# Appendix: Ring current of a bond-alternating annulene

## Statement

A planar ring of $N=2M$ atoms ($M\ge 2$) has resonance integrals that alternate between $\beta_1$ and $\beta_2$. A magnetic field perpendicular to the plane drives a π current around it. With $\lambda=\beta_2/\beta_1$ between 0 and 1, the derivation below shows four things.

- For odd $M$ the current is diatropic at weak field, and for even $M$ it is paratropic.
- For even $M$ the linear response of the current diverges as $1/(1-\lambda)$ when $\lambda\to1$, while the current at a fixed nonzero flux stays finite.
- For odd $M$ the linear response has a finite limit when $\lambda\to1$.
- For $\lambda\to0$ the current vanishes as $\lambda^M$.

## Premises and conventions

1. Each atom carries one π orbital and one π electron. The orbitals are orthonormal, have the common Coulomb integral $\alpha$, and couple to nearest neighbours alone. Electron repulsion is left out.
2. Both resonance integrals are negative, with $|\beta_2|<|\beta_1|$. The opposite case follows by exchanging the two labels.
3. The geometry, $\alpha$, $\beta_1$ and $\beta_2$ do not depend on the field. The field enters through London phases: the matrix element from atom $r$ to atom $s$ is multiplied by $\exp\left(-\frac{ie}{\hbar}\int_r^s \mathbf A\cdot d\mathbf l\right)$, where $-e$ is the electron charge.
4. The electrons occupy the lowest levels in pairs.

The field $B$ is uniform, and the bonds enclose the area $S$. The flux in units of $h/e$ is
$$f=\frac{eBS}{h}.$$

In a stationary state no charge accumulates on any atom, so every bond carries the same current $I$. Counted positive when it circulates counterclockwise about the field direction, this current has the magnetic moment $IS$ along the field. The moment is also $-dE/dB$, hence
$$I=-\frac{e}{h}\frac{dE}{df}.\tag{1}$$
For $B>0$, a current with $I>0$ is paratropic and one with $I<0$ is diatropic.

## Levels in the field

By Stokes' theorem the phases met on one counterclockwise circuit add up to $-2\pi f$. Changing the phases of the orbitals shifts phase from bond to bond but leaves this sum unchanged. The $N$ orbital phases provide $N-1$ independent differences, enough to reach any distribution with the same sum. We therefore place $-2\pi f/M$ on each $\beta_2$ bond and nothing on the $\beta_1$ bonds.

Let cell $j$ contain atoms $a_j$ and $b_j$, joined by $\beta_1$, and let $b_j$ be joined to $a_{j+1}$ by $\beta_2$. The ring is now invariant under a shift by one cell, so the coefficients can be taken as $A\,e^{2\pi ikj/M}$ and $C\,e^{2\pi ikj/M}$, with $k$ running over $M$ consecutive integers. With
$$\theta_k=\frac{2\pi(k+f)}{M}$$
the secular equations are
$$(\varepsilon-\alpha)A=(\beta_1+\beta_2e^{-i\theta_k})C,\qquad(\varepsilon-\alpha)C=(\beta_1+\beta_2e^{i\theta_k})A.$$
Multiplying them gives
$$\varepsilon_k^{\pm}=\alpha\pm\sqrt{\beta_1^2+\beta_2^2+2\beta_1\beta_2\cos\theta_k}=\alpha\pm|\beta_1|\,g(\theta_k),\tag{2}$$
$$g(\theta)=\sqrt{1+\lambda^2+2\lambda\cos\theta}.$$

Since $g\ge1-\lambda>0$, the $M$ lower levels stay below the $M$ upper ones at every flux. The $2M$ electrons fill the lower set, and
$$E(f)=N\alpha-2|\beta_1|\sum_k g(\theta_k).\tag{3}$$

## Current as a finite sum

Differentiation of $g$ gives
$$g'(\theta)=-\frac{\lambda\sin\theta}{g},\qquad g''(\theta)=-\frac{\lambda(\lambda+\cos\theta)(1+\lambda\cos\theta)}{g^3}.\tag{4}$$
Because $d\theta_k/df=2\pi/M$, equations (1) and (3) yield
$$I(f)=\frac{4\pi|\beta_1|e}{Mh}\sum_k g'(\theta_k),\tag{5}$$
and the linear response at zero flux is
$$K=\left.\frac{dI}{df}\right|_{0}=\frac{8\pi^2|\beta_1|e}{M^2h}\sum_k g''\!\left(\frac{2\pi k}{M}\right).\tag{6}$$

By (4), the terms of (6) with $\cos\theta<-\lambda$ are positive and those with $\cos\theta>-\lambda$ are negative. A Fourier expansion brings out the sign of the sum.

## Fourier form

For $\lambda<1$ the function $g$ is smooth, even and periodic, so
$$g(\theta)=g_0+2\sum_{n\ge1}g_n\cos n\theta,\qquad g_n=\frac1{2\pi}\int_{-\pi}^{\pi}g(\theta)\cos n\theta\,d\theta.$$
The sum of $e^{in\theta_k}$ over $k$ vanishes unless $n=mM$ with integer $m$, when it equals $M e^{2\pi imf}$. Hence
$$E(f)=N\alpha-2M|\beta_1|\Big[g_0+2\sum_{m\ge1}g_{mM}\cos2\pi mf\Big],$$
$$I(f)=-\frac{8\pi M|\beta_1|e}{h}\sum_{m\ge1}m\,g_{mM}\sin2\pi mf.\tag{7}$$

To find $g_n$ for $n\ge1$, set $z=e^{i\theta}$:
$$g_n=\frac1{2\pi i}\oint_{|z|=1}z^{n-1}\sqrt{1+\lambda z}\,\sqrt{1+\lambda/z}\;dz.$$
With principal roots, the two factors are complex conjugates on the unit circle and their product is the positive number $g$. Inside the circle the first root is analytic, and the second has a cut on $-\lambda\le z\le0$. The contour can therefore be shrunk onto this cut. A small circle of radius $\rho$ about $z=0$ contributes at most a multiple of $\rho^{n-1/2}$, which tends to zero.

At $z=-t$ the second root is $-i\sqrt{\lambda/t-1}$ just above the cut and $+i\sqrt{\lambda/t-1}$ just below it. The counterclockwise contour runs to the right below the cut and to the left above it, so both sides contribute equally:
$$g_n=\frac{(-1)^{n-1}}{\pi}\int_0^\lambda t^{n-1}v(t)\,dt,\qquad v(t)=\sqrt{\frac{(1-\lambda t)(\lambda-t)}{t}}.\tag{8}$$

## Sign of the current

Let $\sigma=(-1)^M$ and $s=\sigma t^M$. Equation (8) then reads
$$g_{mM}=-\frac1\pi\int_0^\lambda s^m\,v(t)\,\frac{dt}{t}.$$
Because $|s|\le\lambda^M<1$, the sum in (7) may be taken under the integral. The geometric series gives $\sum_{m\ge1} m z^m=z/(1-z)^2$, and its imaginary part at $z=se^{2\pi if}$ is
$$\sum_{m\ge1}m s^m\sin2\pi mf=\frac{s(1-s^2)\sin2\pi f}{(1-2s\cos2\pi f+s^2)^2}.$$
The current becomes
$$I(f)=\frac{8M|\beta_1|e}{h}\,\sin(2\pi f)\int_0^\lambda\frac{s(1-s^2)}{(1-2s\cos2\pi f+s^2)^2}\,v(t)\,\frac{dt}{t}.\tag{9}$$

Inside the range of integration every factor of the integrand is positive except $s$, which has the sign $\sigma$. Thus $I$ has the sign of $(-1)^M\sin2\pi f$. For $0<f<1/2$ the current is diatropic when $M$ is odd, that is $N=4n+2$, and paratropic when $M$ is even, that is $N=4n$. This holds at every $\lambda$ between 0 and 1.

## Strong alternation

Substituting $t=\lambda u$ in (9) takes out the power of $\lambda$:
$$I(f)=\frac{8M|\beta_1|e}{h}\,\sigma\lambda^M\sin(2\pi f)\int_0^1\frac{u^{M-3/2}\sqrt{1-u}\,\sqrt{1-\lambda^2u}\,(1-s^2)}{(1-2s\cos2\pi f+s^2)^2}\,du,\tag{10}$$
where now $s=\sigma(\lambda u)^M$. As $\lambda\to0$ at fixed $\beta_1$, $s$ tends to zero uniformly in $u$, and the integral tends to a beta function. Therefore
$$I(f)\to(-1)^M\,\frac{8M|\beta_1|e}{h}\,\mathrm B\!\left(M-\tfrac12,\tfrac32\right)\lambda^M\sin2\pi f.\tag{11}$$
The exponent $M$ is the number of weak bonds, each of which an electron must cross to complete a circuit and acquire the phase of the flux.

## Approach to equal bonds

**Even $M$.** At zero flux the term $k=M/2$ of (6) has $\theta=\pi$, where $g=1-\lambda$ and (4) gives $g''=\lambda/(1-\lambda)$. In every other term $g$ stays above zero as $\lambda\to1$, so those terms remain finite. Hence
$$(1-\lambda)K\to\frac{8\pi^2|\beta_1|e}{M^2h}.\tag{12}$$

This divergence belongs to the slope at zero flux. At fixed $0<f<1$ no $\theta_k$ equals $\pi$, so (5) is continuous at $\lambda=1$. There $g=2\cos(\theta/2)$ for $|\theta|<\pi$, and $k$ runs from $-M/2$ to $M/2-1$. The numbers $k+f$ have the mean $f-\tfrac12$, and a geometric series gives
$$\sum_k\cos\frac{\pi(k+f)}M=\frac{\cos[\pi(f-\frac12)/M]}{\sin(\pi/2M)}.$$
Inserting this in (3) and differentiating yields
$$I(f)\to-\frac{4\pi|\beta_1|e}{Mh}\,\frac{\sin[\pi(f-\frac12)/M]}{\sin(\pi/2M)}.\tag{13}$$
For $f\to0^+$ this tends to the finite value $4\pi|\beta_1|e/(Mh)$. Since $I$ is odd in $f$, the current of the equal-bond ring jumps at zero flux, and the diverging slope is the precursor of that jump.

The plot below shows the current (5) for $M=8$ at four values of $\lambda$, together with the limit (13). As $\lambda$ grows, the initial rise steepens and the maximum moves towards zero flux, while at fixed nonzero flux the current approaches the finite limit.

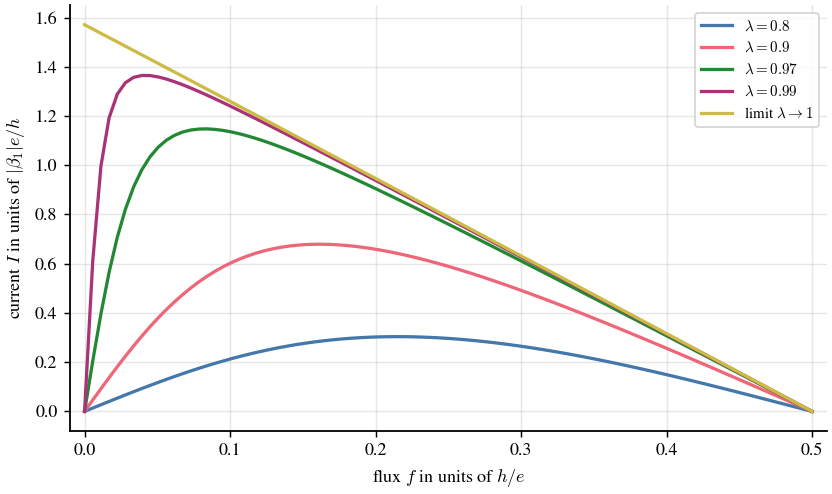

**Odd $M$.** No $2\pi k/M$ equals $\pi$ modulo $2\pi$. With $k$ from $-(M-1)/2$ to $(M-1)/2$, equation (4) at $\lambda=1$ reduces to $g''=-\tfrac12\cos(\pi k/M)$. The same geometric series, now with mean zero, gives
$$K\to-\frac{4\pi^2|\beta_1|e}{M^2h\,\sin(\pi/2M)},\tag{14}$$
a finite diatropic response.

## Illustration: [16]annulene

The perimeter of [16]annulene has $M=8$, so the current is paratropic. It is modelled here as a planar ring with assumed parameters $|\beta_1|=$ 3 eV, $\lambda=$ 0.8 and enclosed area $S=$ 0.40 nm². The field is 10 T. The numbers below are those of this model.

At zero flux the gap between the highest filled and lowest empty level is $2|\beta_1|(1-\lambda)$, or 1.20 eV. The terms of (6) are as follows.

| $k$ | number of terms | $g$ | $g''$ per term |
|---|---|---|---|
| 0 | 1 | 1.80 | −0.444 |
| ±1 | 2 | 1.66 | −0.409 |
| ±2 | 2 | 1.28 | −0.305 |
| ±3 | 2 | 0.713 | −0.0890 |
| 4 | 1 | 0.200 | 4.00 |

The highest filled level, $k=4$, contributes with positive sign and outweighs the seven negative terms. The sum is 1.95, and (6) gives $K=$ 280 μA per flux unit $h/e$.

The field of 10 T corresponds to $f=$ 9.67 × 10⁻⁴. Equation (5) then gives
$$I=\ $$ 270 nA,

with positive sign, hence paratropic. The linear estimate $Kf$ is 270 nA. The strong-alternation form (11) gives 312 nA.